# Cube-root law for the reflectance deficit of a multilayer mirror

## Statement

A mirror repeats a bilayer of period $d$: absorber A with thickness fraction $\Gamma$, spacer B with fraction $1-\Gamma$. The refractive indices are $n=1-\delta+i\beta$ for fields varying as $e^{-i\omega t}$, with $\beta_A>\beta_B>0$. Define

$$g=\frac{\beta_B}{\beta_A},\qquad f=\frac{\delta_A-\delta_B}{\beta_A-\beta_B}.$$

When the angle and $\Gamma$ are both chosen for the highest peak reflectance, then for $g\to0$

$$\Gamma\simeq\left(\frac{3g}{\pi^2}\right)^{1/3},\qquad 1-R_{\max}\simeq\frac{2(3\pi g)^{1/3}}{\sqrt{1+f^2}}.\tag{1}$$

For any $0<g<1$, the optimum $x=\pi\Gamma$ and the deficit follow from

$$\tan x-x=\frac{\pi g}{1-g},\qquad w=\frac{\sin x}{\sqrt{1+f^2\cos^2x}},\qquad 1-R_{\max}=\frac{2w}{1+w}.\tag{2}$$

**Premises:** s polarization, sharp interfaces, a semi-infinite stack, first order in $\delta$ and $\beta$, and two resonantly coupled waves with slowly varying amplitudes. The mismatch of normal wave numbers at the surface is neglected.

## Question

A model mirror with a metal absorber and a light carbide spacer works at a wavelength of 0.07 nm. Its assumed parameters are $d=$ 3 nm, $\delta_A=$ 5 × 10⁻⁶, $\delta_B=$ 1.5 × 10⁻⁶, $\beta_A=$ 10⁻⁷ and $\beta_B=$ 2 × 10⁻¹⁰. Thus $g=$ 0.00200 and $f=$ 35.1. The susceptibility of A is less than a tenth of $(\lambda/2d)^2$ in magnitude.

The spacer absorption $\beta_B$ alone is multiplied by $s=1/8,\ 1/2,\ 2,\ 8$, and each mirror is optimized again in $\Gamma$ and angle. How does the reflectance deficit respond?

## Answer by reasoning

The deficit grows with the ratio of absorption to coupling. For $g\ll\Gamma\ll1$ this ratio enters through

$$1-y\simeq\frac{g}{\Gamma}+\frac{\pi^2\Gamma^2}{6},\qquad 1-R\simeq2\sqrt{\frac{2(1-y)}{1+f^2}},\tag{3}$$

where $y$ is defined in the proof. The first term is spacer loss. The second is loss in an absorber layer centred on a node of the standing wave.

More spacer absorption raises the first term, so the reflectance falls. A thicker absorber layer offsets part of this rise, at the price of a larger second term. If $g$ is multiplied by $s$ and $\Gamma$ by $s^{1/3}$, both terms grow by $s^{2/3}$, and the square root turns this into $s^{1/3}$. At leading order $f$ stays at $(\delta_A-\delta_B)/\beta_A$.

The prediction is therefore that eight times the absorption doubles the deficit, while halving the deficit takes an eightfold cleaner spacer.

## Answer by calculation

The last three columns use equation (2); the law column uses equation (1) with the value of $f$ belonging to each $\beta_B$.

| $s$ | Predicted multiplier $s^{1/3}$ | $1-R_{\max}$, law (%) | $1-R_{\max}$, full (%) | Full multiplier | Optimum $\Gamma$ |
|---|---|---|---|---|---|
| 1/8 | 1/2 | 0.760 | 0.760 | 0.497 | 0.0423 |
| 1/2 | 0.794 | 1.21 | 1.21 | 0.791 | 0.0669 |
| 1 | 1 | 1.52 | 1.53 | 1 | 0.0840 |
| 2 | 1.26 | 1.91 | 1.93 | 1.27 | 0.105 |
| 8 | 2 | 2.99 | 3.13 | 2.05 | 0.164 |

The sign agrees with the reasoning in every row. At $s=8$ the full deficit exceeds the law by 4.8%.

The full deficit and the cube-root law nearly coincide at small spacer absorption, and the full deficit rises increasingly above the law as $\beta_B$ grows. Both are plotted against $\beta_B$ for mirrors optimized in $\Gamma$ and angle, with $\delta_A=$ 5 × 10⁻⁶, $\delta_B=$ 1.5 × 10⁻⁶ and $\beta_A=$ 10⁻⁷ held fixed. Between neighbouring vertical lines the absorption grows eightfold and the deficit roughly doubles.

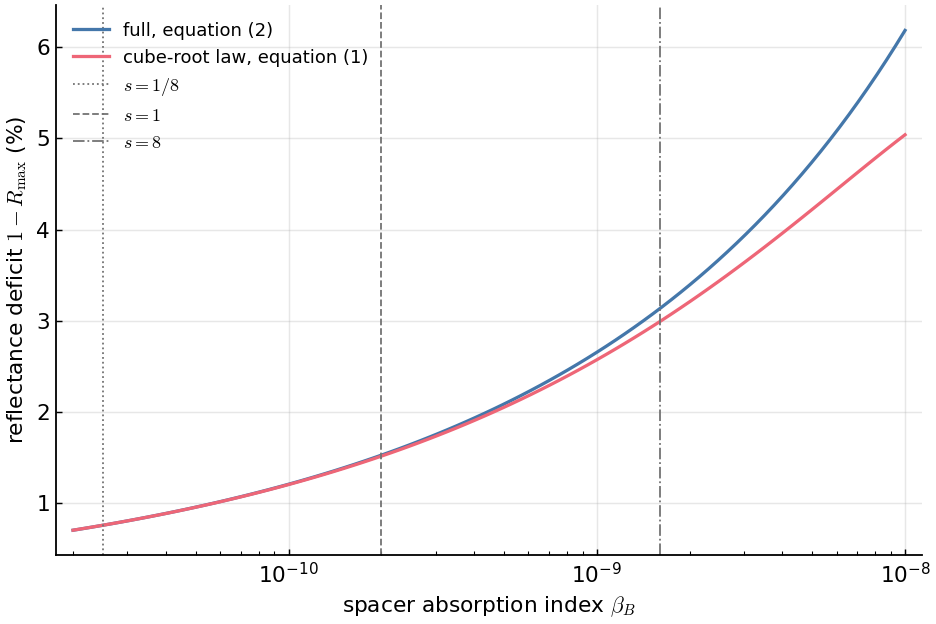

## Proof

**Coupled waves.** Let $\theta$ be the grazing angle, $k=2\pi/\lambda$ and $q=\pi/d$. The susceptibility is $\chi=n^2-1\simeq-2\delta+2i\beta$, and the field obeys

$$E''+k^2[\sin^2\theta+\chi(z)]E=0.$$

Put the surface $z=0$ at the middle of an A layer. The mean and first Fourier coefficients of $\chi$ are

$$\chi_0=\Gamma\chi_A+(1-\Gamma)\chi_B,\qquad \chi_{\pm1}=Q=(\chi_A-\chi_B)\frac{\sin\pi\Gamma}{\pi}.$$

Insert $E=a(z)e^{iqz}+b(z)e^{-iqz}$, and drop $a''$, $b''$ and nonresonant terms. With $P=\sin^2\theta-(\lambda/2d)^2+\chi_0$,

$$a'=\frac{ik^2}{2q}(Pa+Qb),\qquad b'=-\frac{ik^2}{2q}(Qa+Pb).$$

In a semi-infinite stack $b=ra$ with constant $r$, which gives

$$\frac12\left(r+\frac1r\right)=-\frac PQ.\tag{4}$$

The two roots have product 1. Net flux enters the absorbing stack, so $|r|<1$.

**Best angle.** Write $\sigma=\mathrm{Im}\,\chi_0$, $P=\sigma(t+i)$ and $Q=\sigma y(i-f)$, where

$$y=\frac{\sin\pi\Gamma}{\pi\left(\Gamma+\frac{g}{1-g}\right)}.$$

The angle changes $t$ alone. If $-P/Q=X+iY$, then $-X+fY=1/y$ for every $t$. With $r=\rho e^{i\varphi}$, equation (4) gives $X=A\cos\varphi$ and $Y=-B\sin\varphi$, where $A=(1/\rho+\rho)/2$ and $B=(1/\rho-\rho)/2$. The Cauchy–Schwarz inequality yields

$$\frac1{y^2}\le A^2+f^2B^2,$$

with equality at $t=-fy^2$. Since $A^2=1+B^2$, equality gives the smallest $B$ and hence the largest $\rho$:

$$\frac{1-R}{1+R}=\frac BA=w=\sqrt{\frac{1-y^2}{1+f^2y^2}}.$$

**Best thickness fraction.** $w$ falls as $y$ rises, and $f$ does not contain $\Gamma$. Setting $dy/d\Gamma=0$ gives $\tan x=x+\pi g/(1-g)$. This has one root in $0<x<\pi/2$, because $\tan x-x$ rises there from 0 without bound. The derivative of $y$ changes from positive to negative at the root and stays negative up to $x=\pi$, so the root is the maximum. There $y=\cos x$, which proves equation (2).

**Small $g$.** Since $\tan x-x\simeq x^3/3$, the optimum is $x\simeq(3\pi g)^{1/3}$. Then $w\simeq x/\sqrt{1+f^2}$ and $1-R_{\max}\simeq2w$, which proves equation (1).